# Number fluctuation, phase and number projection in the BCS state

**Conventions.** An island of volume $V$ at zero temperature has a finite number $L$ of orbital levels in a pairing shell around the chemical potential. Level $k$ holds the time-reversed electron states $k\uparrow$ and $-k\downarrow$, and each sum or product over $k$ runs once over the $L$ levels. Levels below the shell stay filled and levels above it stay empty. The ket $|0\rangle$ denotes the filled core with an empty shell.

The operator $\hat N$ counts the electrons in the shell, and $\hat M=\hat N/2$ is the pair number. The core adds a constant to the total electron number and nothing to its variance. The pair creators $b_k^\dagger=c_{k\uparrow}^\dagger c_{-k\downarrow}^\dagger$ commute with one another and obey $(b_k^\dagger)^2=0$ and $[\hat M,b_k^\dagger]=b_k^\dagger$. The BCS state of phase $\varphi$ is

$$|\Psi(\varphi)\rangle=\prod_k\left(u_k+v_ke^{i\varphi}b_k^\dagger\right)|0\rangle,\qquad u_k,v_k>0,\quad u_k^2+v_k^2=1. \tag{1}$$

## Problem 1. Mean and variance of the electron number

Find $\langle\hat N\rangle$ and $\langle\delta N^2\rangle=\langle\hat N^2\rangle-\langle\hat N\rangle^2$ in the state (1).

**Solution.** Each factor of (1) is normalised. It leaves its level empty with probability $u_k^2$ and puts two electrons in it with probability $v_k^2$. The occupation $\hat n_k$ of the level, both spins included, therefore has

$$\langle\hat n_k\rangle=2v_k^2,\qquad \langle\hat n_k^2\rangle-\langle\hat n_k\rangle^2=4v_k^2-4v_k^4=4u_k^2v_k^2.$$

In a product state the occupations of different levels are independent, so their variances add:

$$\langle\hat N\rangle=2\sum_kv_k^2,\qquad \langle\delta N^2\rangle=4\sum_ku_k^2v_k^2. \tag{2}$$

Neither quantity depends on $\varphi$.

## Problem 2. The amplitudes

Let each level have the mean-field Hamiltonian $\hat h_k=\xi_k\hat n_k-\Delta(b_k^\dagger+b_k)$. Here $\xi_k$ is measured from the chemical potential, and the gap $\Delta>0$ is a given parameter common to all levels. Find the ground state and express the variance through $\xi_k$ and $\Delta$.

**Solution.** The two singly occupied states have energy $\xi_k$. In the basis (empty, doubly occupied),

$$h_k=\begin{pmatrix}0&-\Delta\\-\Delta&2\xi_k\end{pmatrix},$$

with eigenvalues $\xi_k\pm E_k$, where $E_k=\sqrt{\xi_k^2+\Delta^2}$. The lowest of the four energies is $\xi_k-E_k$. Its eigenvector $(u_k,v_k)$ has $v_k/u_k=(E_k-\xi_k)/\Delta$, and normalisation gives

$$u_k^2=\frac12\left(1+\frac{\xi_k}{E_k}\right),\qquad v_k^2=\frac12\left(1-\frac{\xi_k}{E_k}\right).$$

The ground state is thus (1) with $\varphi=0$. Since $4u_k^2v_k^2=1-\xi_k^2/E_k^2$, equation (2) becomes

$$\langle\delta N^2\rangle=\sum_k\frac{\Delta^2}{\xi_k^2+\Delta^2}. \tag{3}$$

## Problem 3. Evaluating the sum

Let $N_0$ be a constant density of states per volume and **per spin direction**, so that the level spacing is $d=1/(N_0V)$. Take $L$ even and place the levels at $\xi=\pm(j+\tfrac12)d$, with $j=0,\dots,L/2-1$. The shell then has the half-width $W=Ld/2$.

(a) Find $\langle\hat N\rangle$. (b) Evaluate (3) as an integral and bound the error. (c) Sum (3) in the wide-shell limit, $W\to\infty$ at fixed $\Delta$ and $d$.

**Solution.** (a) Reversing the sign of $\xi$ interchanges $u^2$ and $v^2$. Two mirror levels therefore hold two electrons on average, and $\langle\hat N\rangle=L$.

(b) The summand lies between 0 and 1 and is monotonic on each side of $\xi=0$. Replacing each term by its average over its own interval of width $d$ changes the sum by less than 1 on each side. With an absolute error below 2, therefore,

$$\langle\delta N^2\rangle\simeq N_0V\int_{-W}^{W}\frac{\Delta^2\,d\xi}{\xi^2+\Delta^2}=2N_0V\Delta\arctan\frac W\Delta. \tag{4}$$

(c) Define $x=\pi\Delta/d=\pi N_0V\Delta$ and write $\xi_j=(j+\tfrac12)d$. Euler's product for the hyperbolic cosine reads

$$\cosh x=\prod_{j=0}^\infty\left(1+\frac{x^2}{\pi^2(j+\frac12)^2}\right)=\prod_{j=0}^\infty\frac{\xi_j^2+\Delta^2}{\xi_j^2}. \tag{5}$$

Applying $x\,\partial_x=\Delta\,\partial_\Delta$ to its logarithm gives $x\tanh x=2\sum_j\Delta^2/(\xi_j^2+\Delta^2)$. This is the sum (3), the factor 2 counting both signs of $\xi$. Hence $\langle\delta N^2\rangle=x\tanh x$ for the wide shell. For $d\ll\Delta\ll W$ this expression and (4) both reduce to

$$\boxed{\langle\delta N^2\rangle=4\sum_ku_k^2v_k^2\simeq\pi N_0V\Delta.} \tag{6}$$

## Problem 4. The pair number as a phase derivative

(a) Show that $\hat M$ acts on the ket (1) as $-i\,\partial/\partial\varphi$. (b) Find how the pair amplitude $\langle b_k\rangle$ and the mean of a number-conserving Hamiltonian $\hat H$ depend on $\varphi$. (c) Find the action of $\hat M$ on the weight function of a superposition of phases.

**Solution.** (a) Multiply out (1). A term with $M$ pair creators is an eigenstate of $\hat M$ with eigenvalue $M$, and it carries the factor $e^{iM\varphi}$. Applying $-i\,\partial_\varphi$ also multiplies it by $M$. Term by term,

$$\boxed{\hat M|\Psi(\varphi)\rangle=-i\frac{\partial}{\partial\varphi}|\Psi(\varphi)\rangle,}\qquad |\Psi(\varphi)\rangle=e^{i\varphi\hat M}|\Psi(0)\rangle. \tag{7}$$

The electron number accordingly acts as $-2i\,\partial_\varphi$.

(b) The operator $b_k$ connects the filled and empty components of one factor, so $\langle b_k\rangle=u_kv_ke^{i\varphi}$. If $[\hat H,\hat N]=0$, then $\hat H$ commutes with $e^{i\varphi\hat M}$. By (7), all the states (1) then have the same mean energy, although their pair amplitudes differ in phase.

(c) For a smooth $2\pi$-periodic function $f$, integration by parts leaves no boundary term:

$$\hat M\int_0^{2\pi}f(\varphi)|\Psi(\varphi)\rangle\,d\varphi=\int_0^{2\pi}if'(\varphi)|\Psi(\varphi)\rangle\,d\varphi.$$

On the weight function, $\hat M$ acts as $+i\,\partial_\varphi$. Its periodic eigenfunctions are $e^{-iM\varphi}$ with integer $M$.

## Problem 5. Number projection

For even $N$ with $0\le N\le2L$, evaluate

$$|\Phi_N\rangle=\int_0^{2\pi}\frac{d\varphi}{2\pi}\,e^{-iN\varphi/2}|\Psi(\varphi)\rangle.$$

Find the probability $P_N$ of $N$ electrons in the state (1), and discuss the pair amplitude and energy of the projected states.

**Solution.** Because $(b_k^\dagger)^2=0$ and $u_k>0$, each factor of (1) equals $u_k\exp[e^{i\varphi}(v_k/u_k)b_k^\dagger]$. The exponents commute, so

$$|\Psi(\varphi)\rangle=U\exp\left(e^{i\varphi}A^\dagger\right)|0\rangle=U\sum_{M=0}^{L}\frac{e^{iM\varphi}}{M!}(A^\dagger)^M|0\rangle,$$

where $U=\prod_ku_k$ and $A^\dagger=\sum_k(v_k/u_k)b_k^\dagger$. The average of $e^{i(M-N/2)\varphi}$ over the period is 1 for $M=N/2$ and 0 for every other integer $M$. Therefore

$$\boxed{|\Phi_N\rangle=\frac{U}{(N/2)!}\left(\sum_k\frac{v_k}{u_k}\,c_{k\uparrow}^\dagger c_{-k\downarrow}^\dagger\right)^{N/2}|0\rangle.} \tag{8}$$

All $N/2$ pairs are created by the same operator $A^\dagger$. For odd $N$ the integrand has period $4\pi$, and its average over that period vanishes: the state (1) has no odd component.

The vector (8) is the component of $|\Psi(0)\rangle$ with $N$ electrons. Its squared norm is thus $P_N=\langle\Psi(0)|\Phi_N\rangle$, or

$$P_N=\int_0^{2\pi}\frac{d\varphi}{2\pi}\,e^{-iN\varphi/2}\chi(\varphi),\qquad \chi(\varphi)=\langle\Psi(0)|\Psi(\varphi)\rangle=\prod_k\left(u_k^2+v_k^2e^{i\varphi}\right). \tag{9}$$

The normalised state is $|\Phi_N\rangle/\sqrt{P_N}$. In it $\langle b_k\rangle=0$, because $b_k$ changes the electron number.

A number-conserving $\hat H$ has no matrix elements between different $N$. Its mean in (1) is therefore $\sum_NP_N\mathcal E_N$, where $\mathcal E_N$ is its mean in the normalised projected state. At least one projected state consequently has a mean energy no higher than that of (1).

## Problem 6. Overlap and number distribution

For the levels of Problem 3, find $\chi(\varphi)$ and $P_N$ in the wide-shell limit. Then take $x\gg1$.

**Solution.** Two mirror levels contribute to (9) the factor

$$(u^2+v^2e^{i\varphi})(v^2+u^2e^{i\varphi})=e^{i\varphi}\left(1-4u^2v^2\sin^2\frac\varphi2\right)=e^{i\varphi}\,\frac{\xi^2+\Delta^2\cos^2(\varphi/2)}{\xi^2+\Delta^2}.$$

The $L/2$ such factors supply the overall phase $e^{iL\varphi/2}$. Using (5) for the numerators and for the denominators gives

$$e^{-iL\varphi/2}\chi(\varphi)\to\frac{\cosh[x\cos(\varphi/2)]}{\cosh x}. \tag{10}$$

Since $|\chi|\le1$, dominated convergence allows this limit inside the integral (9). The modified Bessel functions have the generating function $e^{x\cos\theta}=\sum_nI_n(x)e^{in\theta}$, and the part even in $x$ contains the even $n$. With $\theta=\varphi/2$ and $n=N-L$,

$$P_N=\frac{I_n(x)}{\cosh x},\qquad n\text{ even}.$$

For $x\gg1$ and $|\varphi|\le\pi$, the function (10) is concentrated at $\varphi$ of order $x^{-1/2}$. Expanding the cosine there and applying Laplace's method to (9) gives, for $n$ up to order $\sqrt x$,

$$|\chi(\varphi)|\simeq e^{-x\varphi^2/8},\qquad P_N\simeq\sqrt{\frac{2}{\pi x}}\;e^{-n^2/(2x)}. \tag{11}$$

The Gaussian in $n$ has variance $x$, in agreement with (6). The overlap has the form $e^{-\varphi^2/(2\varphi_0^2)}$ with $\varphi_0=2/\sqrt x$. The standard deviation of the pair number is $\sigma_M=\sqrt x/2$, so $\varphi_0\sigma_M=1$.

The overlap narrows as $x$, and with it the number variance, grows: the figure compares the exact wide-shell modulus (10) with the Gaussian (11) for $x=$ 2, 10 and 50. At $x=$ 2 states of opposite phase still overlap by $1/\cosh x=$ 0.27, well above the Gaussian. At $x=$ 10 the two forms are already close, and at $x=$ 50 they can hardly be told apart.

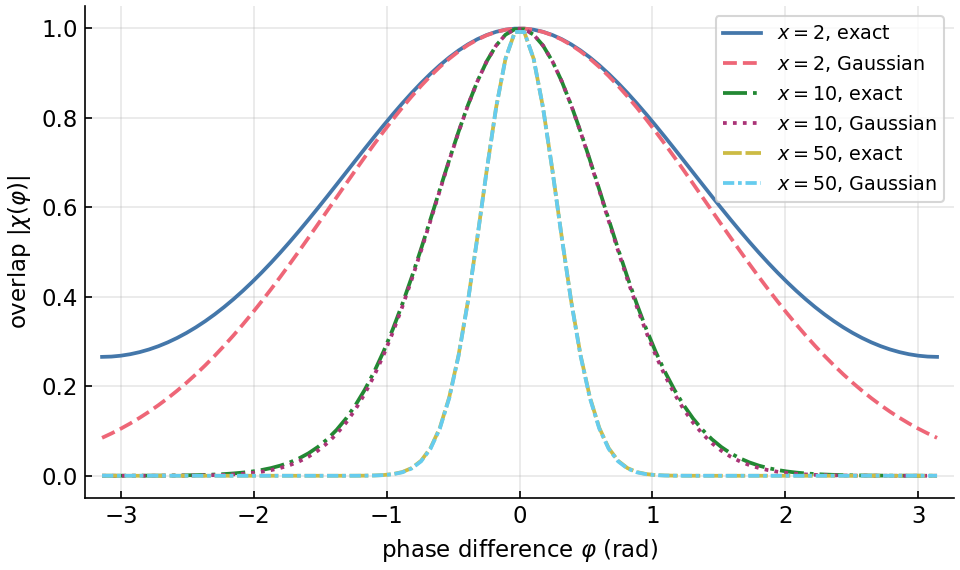

## Problem 7. A niobium island of one cubic micron

Represent a niobium island of volume 1 µm³ by the model of Problem 3. The following round parameters are assumed, so the results belong to the model and are not measured properties of niobium.

| Assumed parameter | Value |
|---|---|
| Gap $\Delta$ | 1.5 meV |
| Density of states per spin $N_0$ | 4 × 10²⁸ eV⁻¹ m⁻³ |
| Shell half-width $W$ | 25 meV |
| Electron density $\rho$, core included | 3 × 10²⁹ m⁻³ |
| Charging energy $E_C$ | 1 meV |

(a) Find the absolute and relative number fluctuations for the wide shell, and the change caused by the finite $W$. For the wide shell, also find (b) the phase width and the overlap of two states whose phases differ by 0.01 rad, and (c) the weight of the component with $N=L$. (d) Take the island to be neutral at $N=L$, and compare the mean of the charging term $E_C(\hat N-L)^2$ before and after projection.

**Solution.** (a) The level spacing is $d=$ 2.50 × 10⁻¹¹ eV, and $x=\pi N_0V\Delta=$ 1.88 × 10⁸. Since $x\gg1$, the variance is $\langle\delta N^2\rangle\simeq x$. The standard deviation is 1.37 × 10⁴ electrons, or 6860 pairs.

The island holds $\rho V=$ 3.0 × 10¹¹ electrons on average, so the relative fluctuation is 4.6 × 10⁻⁸. At fixed $N_0$, $\Delta$ and $\rho$, the absolute fluctuation grows as $V^{1/2}$ and the relative one falls as $V^{-1/2}$.

For the finite shell, (4) gives the variance 1.81 × 10⁸, which is 3.8 % below the wide-shell value.

(b) The phase width is $\varphi_0=2/\sqrt x=$ 1.46 × 10⁻⁴ rad. By (7) the overlap depends on the phases through their difference, and (11) gives it the modulus $e^{-K}$, with $K=x\varphi^2/8=$ 2360 for the difference $\varphi=$ 0.01 rad.

(c) Setting $n=0$ in (11) gives $P_L=$ 5.81 × 10⁻⁵. The projection (8) onto the mean number retains this fraction of the squared norm.

(d) In the state of definite phase, the charging term has the mean $E_C\langle\delta N^2\rangle=$ 1.88 × 10⁵ eV. In the projected state $|\Phi_L\rangle$ it is zero. Projection thus removes this charging energy together with the fluctuation of 1.37 × 10⁴ electrons, and it sets every pair amplitude $\langle b_k\rangle$ to zero.